# Appendix: Statistical error of the ballistic ratio from carrier counting

## Definitions and result

A Monte Carlo simulation of a field-effect transistor injects $N$ carriers at the top of the source barrier, moving towards the drain. Each carrier is followed until it either returns across the barrier or is absorbed by the drain, and it is counted once. Let $r$, with $0<r<1$, be the probability of return, $K$ the number of returned carriers and $\hat r=K/N$ the observed fraction.

The ballistic ratio $B$ compares the current with the ballistic current at the same carrier density at the barrier. Take a forward flux $F$, a return flux $rF$, one mean speed $v$ for both directions, and no injection from the drain across the barrier. The density is then $n=(1+r)F/v$ and the net flux is $(1-r)F$. Without returns the same density carries the flux $nv=(1+r)F$. Hence

$$B=\frac{1-r}{1+r},\qquad \hat B=\frac{1-\hat r}{1+\hat r}=\frac{N-K}{N+K}.$$

The estimate $\hat B$ is finite for every possible count $K=0,\dots,N$.

The statistical premises are that $N$ is fixed in advance, that the fates of the carriers are independent, and that each carrier returns with the same probability $r$. The result, to leading order for large $N$ at fixed $r$, is

$$\boxed{\;\frac{\sigma_B}{B}=\frac{2\sqrt r}{(1+r)\sqrt{(1-r)N}}\;}$$

In the first derivation $\sigma_B$ is the width of the limiting normal distribution of $\hat B$. In the second it is the standard deviation of $\hat B$ itself.

## First derivation: central limit theorem

Assign to carrier $i$ the variable $X_i=1$ if it returns and $X_i=0$ if it does not. Its mean is $r$, and its variance is

$$(1-r)\,r^2+r\,(1-r)^2=r(1-r).$$

The observed fraction $\hat r=\frac1N\sum_i X_i$ is a mean of independent, identically distributed variables with finite variance. The central limit theorem therefore gives, for $N\to\infty$,

$$\sqrt N\,(\hat r-r)\;\to\;\mathcal N\bigl(0,\;r(1-r)\bigr)$$

in distribution, where the second argument is the variance.

The error of $\hat B$ follows from that of $\hat r$ by an algebraic identity. Over a common denominator,

$$\hat B-B=\frac{(1-\hat r)(1+r)-(1-r)(1+\hat r)}{(1+r)(1+\hat r)}=-\frac{2(\hat r-r)}{(1+r)(1+\hat r)}.$$

Division by $B=(1-r)/(1+r)$ gives

$$\sqrt N\,\frac{\hat B-B}{B}=-\frac{2}{(1-r)(1+\hat r)}\,\sqrt N\,(\hat r-r).$$

By the law of large numbers $\hat r\to r$ in probability, so the prefactor tends to the constant $-2/[(1-r)(1+r)]$. Slutsky's theorem allows the limits of the two factors to be multiplied. The left side thus tends to a normal variable of mean zero and variance

$$\frac{4\,r(1-r)}{(1-r)^2(1+r)^2}=\frac{4r}{(1-r)(1+r)^2}.$$

Dividing this variance by $N$ and taking the square root gives the boxed result.

## Second derivation: moments from an integral representation

This route computes the mean and variance of $\hat B$ directly, without a normal limit. Write

$$\hat B=\frac{2N}{N+K}-1,$$

so that the variance of $\hat B$ is four times that of $N/(N+K)$. For $N+K>0$,

$$\frac1{N+K}=\int_0^\infty e^{-(N+K)t}\,dt,\qquad \frac1{(N+K)^2}=\int_0^\infty t\,e^{-(N+K)t}\,dt.$$

Independence turns the average of $e^{-Kt}$ into a product of $N$ equal factors:

$$\langle e^{-Kt}\rangle=\bigl(1-r+re^{-t}\bigr)^N.$$

With $t=x/N$, the first two moments of $N/(N+K)$ become

$$J_1=\int_0^\infty e^{-x}\bigl(1-r+re^{-x/N}\bigr)^N dx,\qquad J_2=\int_0^\infty x\,e^{-x}\bigl(1-r+re^{-x/N}\bigr)^N dx,$$

and the variance of $\hat B$ is

$$\sigma_B^2=4\,(J_2-J_1^2).$$

No approximation has been made so far.

For large $N$, set $a=1+r$ and $q=r(1-r)$. The function $\ln(1-r+re^{-t})$ has first derivative $-r$ and second derivative $q$ at $t=0$, and its third derivative is bounded for $t\ge0$. Hence

$$N\ln\bigl(1-r+re^{-x/N}\bigr)=-rx+\frac{q\,x^2}{2N}+O\!\left(\frac{x^3}{N^2}\right).$$

For $0\le x\le\sqrt N$ the terms after $-rx$ stay bounded, so their exponential can be expanded:

$$e^{-x}\bigl(1-r+re^{-x/N}\bigr)^N=e^{-ax}\left[1+\frac{q\,x^2}{2N}+O\!\left(\frac{x^3+x^4}{N^2}\right)\right].$$

For $x>\sqrt N$ the left side is at most $e^{-x}$, because the bracket raised to the power $N$ does not exceed 1. This range, and the same range of the expanded integrand, contribute less than any fixed power of $1/N$. The expansion may therefore be integrated over the whole half-line. With $\int_0^\infty x^m e^{-ax}dx=m!/a^{m+1}$,

$$J_1=\frac1a+\frac{q}{Na^3}+O(N^{-2}),\qquad J_2=\frac1{a^2}+\frac{3q}{Na^4}+O(N^{-2}).$$

Squaring $J_1$ gives $1/a^2+2q/(Na^4)+O(N^{-2})$. The terms of order one cancel in the variance, and

$$\sigma_B^2=\frac{4q}{Na^4}+O(N^{-2})=\frac{4r(1-r)}{N(1+r)^4}+O(N^{-2}).$$

Taking the square root of the leading term and dividing by $B=(1-r)/(1+r)$ gives the boxed result again.

The expansion of $J_1$ and $J_2$ for large $N$ is illustrated by plotting $\sigma_B/B$ against $N$ at fixed $r=$ 0.05, once from the unexpanded integrals and once from the boxed formula. For a few carriers the formula overestimates the relative standard deviation; as $N$ grows, the two curves merge and fall as $1/\sqrt N$.

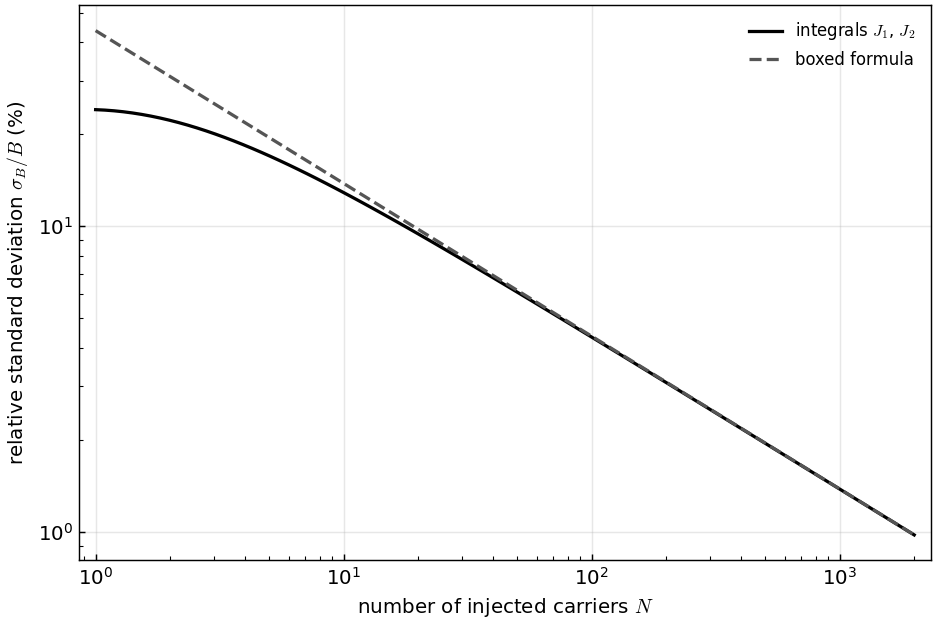

The first moment also yields the bias of the estimate:

$$\langle\hat B\rangle-B=2J_1-1-B=\frac{2r(1-r)}{N(1+r)^3}+O(N^{-2}).$$

The bias is positive at leading order. It falls as $1/N$, whereas $\sigma_B$ falls as $1/\sqrt N$, so it does not alter the leading root-mean-square error about $B$.

## Application to an InGaAs transistor simulation

Consider a model simulation of an InGaAs field-effect transistor with return probability $r=$ 0.05 and $N=$ 2000 injected carriers. The material and the geometry enter the statistics through $r$ alone.

| Quantity | Value |
|---|---|
| Expected number of returns, $Nr$ | 100 |
| Ballistic ratio, $B$ | 0.9048 |
| Relative standard error, boxed formula | 0.9771 % |
| Relative standard deviation, integrals $J_1$, $J_2$ without expansion | 0.9768 % |
| Absolute standard error of $\hat B$, from the boxed formula | 0.00884 |
| Leading bias of $\hat B$ | 4.10 × 10⁻⁵ |

The relative standard error of $\hat r$ itself is $\sqrt{(1-r)/(Nr)}$, here 9.75 %. The boxed formula equals this error multiplied by $2r/(1-r^2)$, here 0.100. The ballistic ratio is thus known with a smaller relative error than the return probability from the same count.

Solving the boxed formula for the number of carriers that gives a relative standard error $\varepsilon$ yields

$$N=\frac{4r}{(1-r)(1+r)^2\,\varepsilon^2}.$$

For $\varepsilon=$ 0.5 % and the same $r$, this is $N\approx$ 7638.

When $r$ is unknown, $\hat r$ replaces it in the boxed formula. Since $\hat r\to r$ in probability and the formula is continuous in $r$ for $0<r<1$, the ratio of the estimated to the true leading error tends to 1.

## What each route assumes

**Both routes** use a fixed $N$, independent fates and a common return probability. These premises hold if the potential is frozen during the count, the scattering rates do not depend on the other sampled carriers, and each carrier draws its initial state and its scattering events independently from the same distributions. The probability $r$ is then an average over the injected states.

Two departures change the variance of the count:

- **Correlated carriers.** If the variables $X_i$ have the average pair correlation coefficient $c$, summing their covariances gives $\operatorname{Var}K=Nr(1-r)\,[1+(N-1)c\,]$. A correlation of $c=1/(N-1)$ already doubles the variance.
- **Preassigned initial states.** If carrier $i$ starts in a fixed state with return probability $p_i$, and the mean of the $p_i$ is $r$, independence gives $\operatorname{Var}K=\sum_i p_i(1-p_i)=Nr(1-r)-\sum_i(p_i-r)^2$. The variance is then smaller than the binomial value unless all $p_i$ are equal.

**The first route** further uses the central limit theorem, the law of large numbers and Slutsky's theorem. It yields the limiting distribution of $\hat B$, and hence normal confidence intervals for large $N$. Convergence in distribution does not by itself establish the variance at finite $N$.

**The second route** uses the product form of $\langle e^{-Kt}\rangle$ and an expansion at large $N$ with $r$ fixed. It yields the variance and the bias, together with integrals that hold at every $N\ge1$. It does not establish the shape of the distribution.